# Osmotic pressure of a suspension of gold nanorods

## Problem

A suspension holds identical gold nanorods of diameter $D$ = 15 nm and aspect ratio (tip-to-tip length over diameter) $\gamma$ = 4 at $T$ = 298 K. The rods fill a fraction $\eta$ = 0.15 of the volume.

Assume the following model, to which all results refer. Each rod is a rigid spherocylinder: a cylinder of length $L=(\gamma-1)D$ closed by two hemispheres. The pair energy is infinite when two rods overlap and zero otherwise. The solvent is a structureless background, and the suspension is homogeneous and isotropic.

**Notation.** A particle has volume $v$ and surface area $S$. The number density is $\rho=\eta/v$, the osmotic pressure is $\Pi$, and $\beta=1/(k_BT)$. The second virial coefficient $B_2$ is defined by $Z=\beta\Pi/\rho=1+B_2\rho+\dots$ The support function $h(\mathbf n)$ of a convex body is the distance from an origin inside it to the tangent plane with outward normal $\mathbf n$. The mean radius of curvature is its average over directions,

$$R=\frac{1}{4\pi}\int h(\mathbf n)\,d\Omega .$$

**(a)** Derive $B_2$ for identical hard convex bodies with random orientations, in terms of $v$ and $\alpha=RS/(3v)$.

**(b)** Evaluate $\alpha$ and $B_2$ for the rods, and check $B_2$ by a direct construction of the excluded volume.

**(c)** Derive the scaled particle equation of state.

**(d)** Find the osmotic pressure and the osmotic compressibility. Compare the pressure with the ideal value, with the virial series cut after $B_2$, and with spheres of the same volume and number density.

**(e)** Find the volume fraction at which the osmotic pressure reaches $\Pi_1$ = 300 Pa.

## Solution

### (a) Excluded volume and second virial coefficient

The Mayer function is $-1$ for overlapping bodies and $0$ otherwise. Hence

$$B_2=\tfrac12\langle V_{\rm ex}\rangle ,$$

where $V_{\rm ex}$ is the volume of the set of relative positions that give an overlap, and the brackets average over relative orientations.

Take a convex body $A$ and a convex body $B$ scaled by a factor $\lambda\ge0$. They overlap when the displacement of the second equals $\mathbf a-\lambda\mathbf b$ for some points $\mathbf a$ of $A$ and $\mathbf b$ of $B$. The excluded region is therefore the Minkowski sum $A+\lambda B'$, where $B'$ is $B$ inverted through its origin. By Minkowski's theorem on mixed volumes, the volume of such a sum of convex bodies is a cubic polynomial:

$$V_{\rm ex}(\lambda)=v_A+c_1\lambda+c_2\lambda^2+v_B\lambda^3 .$$

To first order in $\lambda$, adding $\lambda B'$ moves each surface element of $A$ outward by $\lambda h_{B'}(\mathbf n)$, so

$$c_1=\oint_A h_{B'}(\mathbf n)\,dS .$$

Averaging over the orientations of $B$ replaces $h_{B'}(\mathbf n)$ by $R_B$ for every $\mathbf n$, which gives $\langle c_1\rangle=R_BS_A$. The volume of $A+\lambda B'$ is $\lambda^3$ times that of $B'+\lambda^{-1}A$. Thus $c_2$ is the first-order coefficient with the two bodies exchanged, and $\langle c_2\rangle=R_AS_B$. The result is the Isihara–Hadwiger formula

$$\langle V_{\rm ex}(\lambda)\rangle=v_A+\lambda R_BS_A+\lambda^2R_AS_B+\lambda^3v_B . \tag{1}$$

For identical bodies and $\lambda=1$,

$$\boxed{B_2=v+RS=v(1+3\alpha)} \tag{2}$$

### (b) The spherocylinder

If $\mathbf n$ makes an angle $\vartheta$ with the rod axis, then $h=D/2+(L/2)|\cos\vartheta|$. The average of $|\cos\vartheta|$ over directions is $1/2$, so

$$R=\frac D2+\frac L4,\qquad S=\pi D(L+D),\qquad v=\frac{\pi D^2L}{4}+\frac{\pi D^3}{6}.$$

Inserting $L=(\gamma-1)D$ gives

$$\alpha=\frac{\gamma(\gamma+1)}{3\gamma-1}.$$

For the given rods $L=3D$ = 45 nm, and the values are:

| Quantity | Expression | Value |
|---|---|---|
| $R$ | $5D/4$ | 18.75 nm |
| $S$ | $4\pi D^2$ | 2827 nm² |
| $v$ | $11\pi D^3/12$ | 9719 nm³ |
| $\alpha$ | $20/11$ | 1.818 |
| $B_2$ | $71v/11$ | **6.27 × 10⁴ nm³** |

**Check.** Two rods overlap when their axial segments come closer than $D$. For axes at an angle $\theta$, the relative positions at which the segments intersect form a rhombus of side $L$ and area $L^2\sin\theta$. The excluded region consists of all points within $D$ of this rhombus: a slab of thickness $2D$, four half-cylinders of radius $D$ along the edges, and four corner wedges that make up one sphere. Therefore

$$V_{\rm ex}(\theta)=2DL^2\sin\theta+2\pi D^2L+\tfrac43\pi D^3 .$$

The isotropic average is $\langle\sin\theta\rangle=\tfrac12\int_0^\pi\sin^2\theta\,d\theta=\pi/4$, so

$$B_2=\frac{\pi DL^2}{4}+\pi D^2L+\frac{2\pi D^3}{3}.$$

This is $v+RS$ multiplied out, and it gives 6.27 × 10⁴ nm³ again.

### (c) Scaled particle equation of state

Let $W(\lambda)$ be the reversible work of inserting one extra particle scaled by $\lambda$. By Widom's insertion theorem for hard bodies, $e^{-\beta W}$ is the probability that this particle, placed with random position and orientation, overlaps no other. According to Eq. (1), each particle of the fluid excludes the mean volume $v[1+3\alpha(\lambda+\lambda^2)+\lambda^3]$.

At $\lambda=0$ the excluded regions are the particles themselves, which are disjoint. Counting the regions as disjoint for small $\lambda$ as well gives

$$\beta W_0(\lambda)=-\ln\left\{1-\eta\left[1+3\alpha(\lambda+\lambda^2)+\lambda^3\right]\right\}.$$

With $y=\eta/(1-\eta)$, its expansion is

$$\beta W_0=-\ln(1-\eta)+3\alpha y\,\lambda+\left(3\alpha y+\tfrac92\alpha^2y^2\right)\lambda^2+O(\lambda^3).$$

For large $\lambda$ the leading term of $W$ is the work $\Pi v\lambda^3$ of opening a macroscopic cavity against the osmotic pressure.

**Closure.** Scaled particle theory assumes that $W$ is a cubic polynomial for all $\lambda\ge0$, with the terms up to $\lambda^2$ taken from $W_0$ and the cubic term equal to $\Pi v\lambda^3$.

At $\lambda=1$ the inserted particle is identical to the others, so $W(1)$ is the excess chemical potential. With the reduced pressure $p=\beta\Pi v$, and up to a constant that depends on temperature,

$$\beta\mu=\ln\eta-\ln(1-\eta)+6\alpha y+\tfrac92\alpha^2y^2+p . \tag{3}$$

At fixed temperature and solvent chemical potential, the Gibbs–Duhem relation is $d\Pi=\rho\,d\mu$, or $dp=\eta\,d(\beta\mu)$. Since $dy/d\eta=(1-\eta)^{-2}$, Eq. (3) gives

$$\frac{dp}{d\eta}=1+\frac{\eta}{1-\eta}+\frac{\eta\,(6\alpha+9\alpha^2y)}{(1-\eta)^2}+\eta\frac{dp}{d\eta}.$$

Collecting the derivatives and dividing by $1-\eta$,

$$\frac{dp}{d\eta}=\frac{(1+3\alpha y)^2}{(1-\eta)^2},\qquad\text{that is,}\qquad\frac{dp}{dy}=(1+3\alpha y)^2 . \tag{4}$$

Integration from $p=0$ at $y=0$ yields

$$p=\frac{(1+3\alpha y)^3-1}{9\alpha}=y+3\alpha y^2+3\alpha^2y^3 . \tag{5}$$

Finally, $Z=p/\eta$:

$$\boxed{Z=\frac{1}{1-\eta}+\frac{3\alpha\eta}{(1-\eta)^2}+\frac{3\alpha^2\eta^2}{(1-\eta)^3}} \tag{6}$$

Equation (6) holds for a homogeneous, isotropic fluid of identical hard convex bodies under the stated closure. Its expansion $Z=1+(1+3\alpha)\eta+\dots$ reproduces Eq. (2).

### (d) Pressure and compressibility

The number density is $\rho=\eta/v$ = 1.54 × 10²² m⁻³ and the thermal energy is $k_BT$ = 4.11 × 10⁻²¹ J. Their product is the ideal pressure, $\rho k_BT$ = 63.5 Pa.

The three terms of Eq. (6) add up to

$Z$ = 1.176 + 1.132 + 0.363 = 2.672,

so the osmotic pressure is

$\Pi=Z\rho k_BT$ = **170 Pa**.

A sphere has $\gamma=1$ and hence $\alpha=1$, for which Eq. (6) becomes $Z=(1+\eta+\eta^2)/(1-\eta)^3$. At the same $\rho$ and $\eta$ the comparison reads:

| Description | $Z$ | $\Pi$ (Pa) |
|---|---|---|
| Ideal solution | 1 | 63.5 |
| Rods, $Z=1+B_2\rho$ | 1.97 | 125 |
| Rods, Eq. (6) | 2.67 | 170 |
| Spheres of equal volume, Eq. (6) | 1.91 | 121 |

Within scaled particle theory, the elongated shape raises the pressure by a factor of 1.40 over that of the spheres. The terms beyond $B_2$ supply 26 % of the pressure of the rods.

The pressure of the rods from Eq. (6) bends upward with growing $\eta$ and pulls ever further away from the series cut after $B_2$, from the spheres of equal volume and from the ideal line, although all four curves merge in the dilute limit. They are drawn for $T$ = 298 K and the particle volume of rods with $D$ = 15 nm and $\gamma$ = 4. The marked lines show where the rods reach $\Pi_1$ = 300 Pa, at the volume fraction $\eta_1$ = 0.196 found in part (e).

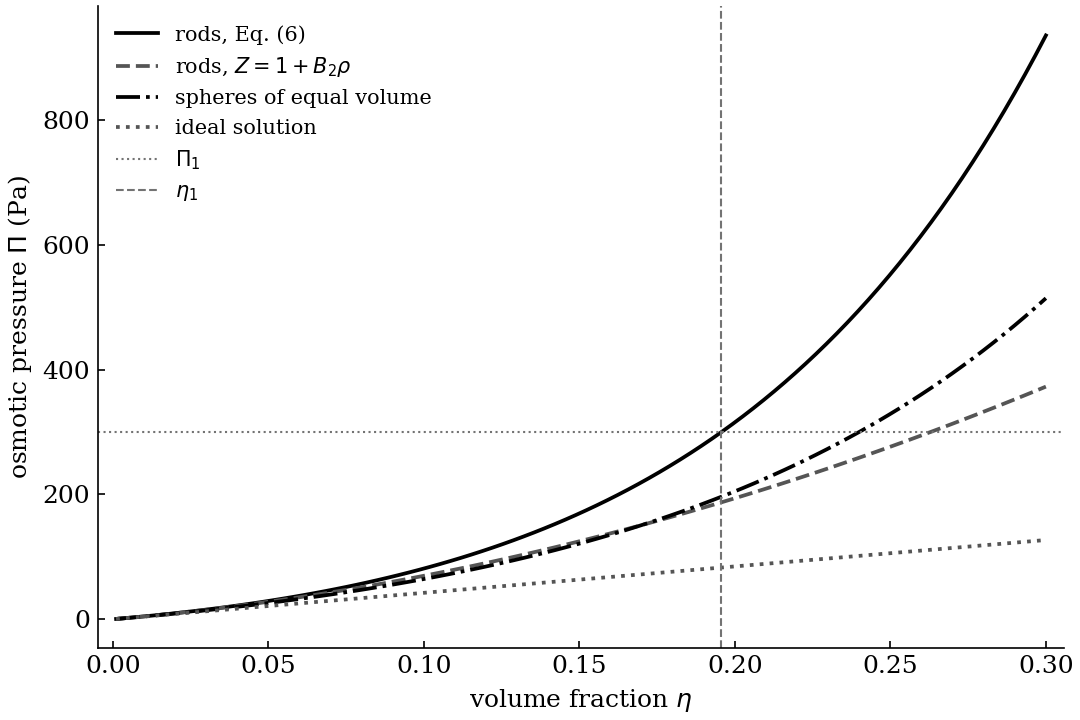

The osmotic compressibility is $\kappa_T=\rho^{-1}(\partial\rho/\partial\Pi)_T$. Because $\partial(\beta\Pi)/\partial\rho=dp/d\eta$, Eq. (4) gives

$$\rho k_BT\,\kappa_T=\frac{(1-\eta)^2}{(1+3\alpha y)^2}.$$

With $y$ = 0.176 the right side equals 0.188, and $\kappa_T$ = **0.00295 Pa⁻¹**.

### (e) Volume fraction at a prescribed pressure

The reduced pressure is $p_1=\Pi_1v/(k_BT)$ = 0.709. Solving Eq. (5) for $y$ gives

$$y_1=\frac{(1+9\alpha p_1)^{1/3}-1}{3\alpha},\qquad \eta_1=\frac{y_1}{1+y_1}.$$

By Eq. (4), $p$ increases monotonically for $0<\eta<1$, so this solution is unique. Numerically $y_1$ = 0.243, and the isotropic model suspension reaches 300 Pa at

$\eta_1$ = **0.196**,

which corresponds to a number density $\eta_1/v$ = 2.01 × 10²² m⁻³.